Greatest measurable thickness of an absorbing film

THE STATEMENT UNDER COMMENT

A film of thickness d and complex permittivity ε_f lies between vacuum and a thick substrate. Light of vacuum wavelength λ arrives at the angle φ from the normal. An ellipsometer reads ρ = r_p/r_s, and ρ∞ is the value of ρ for an infinitely thick film. With κ = Im √(ε_f − sin²φ), a nearly opaque film obeys

|ρ/ρ∞ − 1| ≈ |C| exp(−4πκd/λ),
C = r12p(1 − r01p²)/r01p − r12s(1 − r01s²)/r01s.

If the relative resolution in ρ is δ, with δ < |C|, the greatest measurable thickness is

d_max = [λ/(4πκ)] ln(|C|/δ).

The comments below supply the premises, the steps and an error bound.

COMMENT 1, on "film" and "substrate": the premises

The media are numbered 0 (vacuum, ε0 = 1), 1 (film, ε1 = ε_f) and 2 (substrate, ε2); these ε are relative permittivities. All three are homogeneous, isotropic and nonmagnetic, and their interfaces are flat and parallel. The light is a monochromatic, fully coherent plane wave with 0 < φ < 90°. The substrate fills the half-space below the film, is transparent, and has ε2 > 1.

The time factor is exp(−iωt), so absorption in the film means Im ε_f > 0. The opposite time factor replaces every amplitude by its complex conjugate and leaves all moduli below unchanged.

COMMENT 2, on "√(ε_f − sin²φ)": where the root comes from

Let z point into the film, with z = 0 at its upper face, and let k0 = 2π/λ. The structure does not vary along the surface, so every medium shares the lateral wavenumber k0 sin φ. Let u(z) be the electric field component normal to the plane of incidence for s light, and the magnetic one for p light. In each medium Maxwell's equations give

d²u/dz² + k0²(ε_j − sin²φ)u = 0,

with solutions exp(±ik0q_j z), where q_j = √(ε_j − sin²φ).

In the film, ε_f − sin²φ has a positive imaginary part. Its square root can therefore be chosen with positive real and imaginary parts, and this choice makes exp(ik0q1z) decay downwards. In the other media q0 = cos φ and q2 are positive.

COMMENT 3, on "κ": it is not the extinction coefficient

Write √ε_f = n + ik with n, k > 0, and q1 = a + iκ with a, κ > 0. Comparing the parts of q1² = ε_f − sin²φ gives

aκ = nk and a² − κ² = n² − k² − sin²φ.

Suppose κ ≤ k. The first equation then gives a ≥ n, hence a² − κ² ≥ n² − k². This contradicts the second equation when sin φ > 0. So κ > k at oblique incidence, and putting k in place of κ would overstate the decay length.

COMMENT 4, on "r01" and "r12": one formula for both polarisations

Continuity of the tangential fields makes u continuous at each interface. It also makes du/dz continuous for s light and (1/ε)du/dz continuous for p light. Define

g_j = q_j for s light, g_j = q_j/ε_j for p light.

Both polarisations then obey the same matching rules, and the reflection amplitude for a wave going from medium i to medium j is

r_ij = (g_i − g_j)/(g_i + g_j).

The denominator cannot vanish, because every g_j has a positive real part. For s light this was shown in Comment 2. For p light,

1/g_j = ε_j/q_j = q_j + sin²φ/q_j,

whose real part is Re q_j (1 + sin²φ/|q_j|²) > 0. A number and its reciprocal have real parts of the same sign. Since g0 is also real and positive, |g0 − g1| < |g0 + g1|, so |r01| < 1.

For p light these amplitudes are ratios of magnetic fields. A convention based on electric fields may reverse the signs of r01p and r12p together. That leaves r12p/r01p, r01p², ρ/ρ∞ and C unchanged.

COMMENT 5, on "r_p" and "r_s": the film amplitude without a series

Let the incident wave have amplitude 1 and the reflected wave amplitude r. In the film,

u = A exp(ik0q1z) + B exp(−ik0q1z).

No wave comes up from the substrate. At z = d the ratio of upward to downward wave is therefore r12:

B exp(−ik0q1d) / [A exp(ik0q1d)] = r12.

Hence B = βA, with β = r12X and X = exp(2ik0q1d). At z = 0 the matching rules read

1 + r = A(1 + β),
g0(1 − r) = g1A(1 − β).

Eliminating A gives g0(1 − r)(1 + β) = g1(1 + r)(1 − β), which is linear in r:

r = [(g0 − g1) + β(g0 + g1)] / [(g0 + g1) + β(g0 − g1)].

Division of numerator and denominator by g0 + g1 yields

r = (r01 + r12X)/(1 + r01r12X).

No sum over multiple reflections was needed. The denominator is nonzero whenever |r01r12X| < 1, which the conditions of Comment 9 secure.

COMMENT 6, on "exp(−4πκd/λ)": the factor 4π

Since q1 = a + iκ,

|X| = exp(−2k0κd) = exp(−4πκd/λ).

I write x for this modulus. The leading thickness-dependent part of the signal has crossed the film twice, and each crossing multiplies its amplitude by exp(−k0κd). Because ρ is a ratio of amplitudes, no further squaring occurs.

COMMENT 7, on the division by r01: why it is allowed

As d grows, X tends to 0 and r tends to r01, so ρ∞ = r01p/r01s. Both amplitudes must differ from zero.

For s light, r01s = 0 would require q1 = cos φ, hence ε_f = 1. For p light, r01p = 0 would require q1 = ε_f cos φ. Squaring this condition gives

ε_f² cos²φ − ε_f + sin²φ = (ε_f − 1)(ε_f cos²φ − sin²φ) = 0.

Its roots, 1 and tan²φ, are real. A film with Im ε_f > 0 satisfies neither condition, so ρ∞ is finite and nonzero at every angle admitted here.

COMMENT 8, on "C": the whole expression before any approximation

For each polarisation let a = r12/r01 and b = r01r12; with a subscript, a no longer means the real part of q1. Then

r/r01 = (1 + aX)/(1 + bX).

Dividing the p ratio by the s ratio gives

ρ/ρ∞ = (1 + a_pX)(1 + b_sX) / [(1 + b_pX)(1 + a_sX)].

Subtract 1 and collect powers of X in the numerator:

ρ/ρ∞ − 1 = X(C + DX) / [(1 + b_pX)(1 + a_sX)],
C = (a_p − b_p) − (a_s − b_s),
D = a_pb_s − a_sb_p.

Since a − b = r12(1/r01 − r01) = r12(1 − r01²)/r01, this C is the one in the statement. As X tends to 0 with C ≠ 0, the leading term is CX. Its modulus is |C| exp(−4πκd/λ), as claimed.

The minus sign in C has a direct meaning: changes common to r_p and r_s cancel in their ratio. At φ = 0, for example, g_j for p light is the reciprocal of g_j for s light. Both p amplitudes are then the negatives of the s amplitudes, so C = 0 and the thickness signal vanishes. This is why the premises require oblique incidence, and why C ≠ 0 must be checked in each case.

COMMENT 9, on "≈": a bound on the error in thickness

Call the film measurable at thickness d if E(d) = |ρ/ρ∞ − 1| is at least δ. Let d* be the greatest such thickness. How far can d* lie from d_max?

Write E = |C|x|1 + η|, where

1 + η = [1 + (D/C)X] / [(1 + b_pX)(1 + a_sX)].

Subtracting 1 and applying the triangle inequality gives |η| ≤ h(x), with

h(x) = x(|D/C| + |b_p| + |a_s| + |a_sb_p|x) / [(1 − |b_p|x)(1 − |a_s|x)],

provided |b_p|x < 1 and |a_s|x < 1. The second condition also covers the s denominator, since |b_s| = |r01s|²|a_s| < |a_s|. The function h increases with x, because its numerator grows and its denominator shrinks.

Let t = δ/|C| and H = h(2t). Assume 2t ≤ 1, 2t|b_p| < 1, 2t|a_s| < 1 and H ≤ 1/2. Two cases settle the matter.

First, if x < t/(1 + H), then x < 2t and E ≤ |C|x(1 + H) < δ. Such a film is too thick to measure.

Second, if x = t/(1 − H), then x ≤ 2t and E ≥ |C|x(1 − H) = δ. Such a film is measurable.

With the decay length L = λ/(4πκ), x = exp(−d/L). The two cases therefore enclose d*:

d_max + L ln(1 − H) ≤ d* ≤ d_max + L ln(1 + H).

By continuity of E a greatest measurable thickness exists in this interval. For fixed C ≠ 0, H tends to 0 with δ, so d* − d_max tends to 0 as well.

COMMENT 10, on "d_max": solving for the thickness

Setting the leading signal equal to δ gives |C| exp(−d/L) = δ. Taking logarithms gives d = L ln(|C|/δ), which is the stated d_max. It is positive because δ < |C|.

Resolution enters through a logarithm. Dividing δ by 10 adds L ln 10 to d_max, whatever the value of C.

COMMENT 11, on "relative resolution": what δ means for the ellipsometric angles

With ρ = tan ψ exp(iΔ), differentiating ln ρ gives

dρ/ρ = 2dψ/sin 2ψ + i dΔ.

The two terms are the real and imaginary parts. Small changes δψ and δΔ, in radians, thus correspond to

δ = √[(2δψ/sin 2ψ)² + δΔ²]

to first order. A film at d_max differs from an opaque one by a change of this size.

COMMENT 12, on "measurable": detecting a finite thickness is not yet knowing it well

The criterion E ≥ δ asks whether the film can be told from an infinitely thick one. A stricter question asks for the thickness uncertainty σ, defined here by linear error propagation as σ = δ/|∂ ln ρ/∂d|.

To leading order ln(ρ/ρ∞) = CX, and ∂X/∂d = 2ik0q1X. Therefore

|∂ ln ρ/∂d| = (4π|q1|/λ)|C|x.

At d_max, where |C|x = δ, this gives σ = λ/(4π|q1|). To reach a prescribed σ, the thickness must satisfy

d ≤ d_max + L ln(4π|q1|σ/λ).

The added term is negative if σ is smaller than λ/(4π|q1|). A demand for finer thickness values then lowers the usable limit.

COMMENT 13: amorphous silicon on SiO2, worked through

Take a model of an amorphous silicon film on a thick SiO2 substrate at λ = 400 nm and φ = 70°, with resolution δ = 0.001. The film has the assumed index n + ik with n = 4.5 and k = 2.0. The substrate has the assumed index 1.47. The results belong to this model.

Squaring the film index gives Re ε_f = 16.2 and Im ε_f = 18. The root q1 then has real part 4.42 and imaginary part κ = 2.04. The decay length is

L = λ/(4πκ) = 15.6 nm.

The interface amplitudes, in the convention of Comment 4, are:

r01p: real part 0.271, imaginary part 0.191
r12p: real part −0.461, imaginary part −0.163
r01s: real part −0.879, imaginary part −0.0520
r12s: real part 0.641, imaginary part 0.132

They combine to |C| = 1.25, and the greatest measurable thickness is

d_max = L ln(|C|/δ) = 111.38 nm.

The conditions of Comment 9 hold, with H = 0.00249. The bound places d* between 111.34 nm and 111.42 nm. Solving E(d) = δ numerically with the full film amplitudes gives a root at 111.37 nm, inside that interval.

E(d) = |ρ/ρ∞ − 1| is plotted against the film thickness, from the full film amplitudes and from the leading term |C| exp(−d/L), with λ = 400 nm, φ = 70° and the film and substrate indices held at the values above. The two curves differ visibly for thin films but have merged by the time they reach the resolution δ = 0.001, which they cross at d_max.

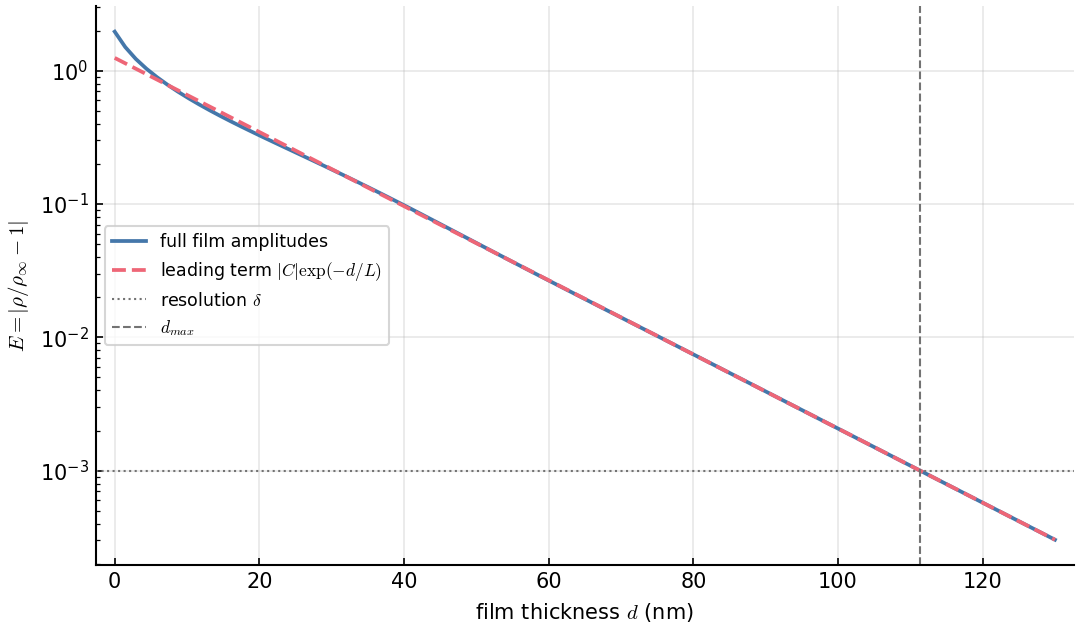

At d_max the linear thickness uncertainty is λ/(4π|q1|) = 6.54 nm. If σ = 1 nm is required, Comment 12 lowers the limit to 82.0 nm. In this model, a film between the two limits can be told from an opaque one, but its thickness misses the stricter requirement.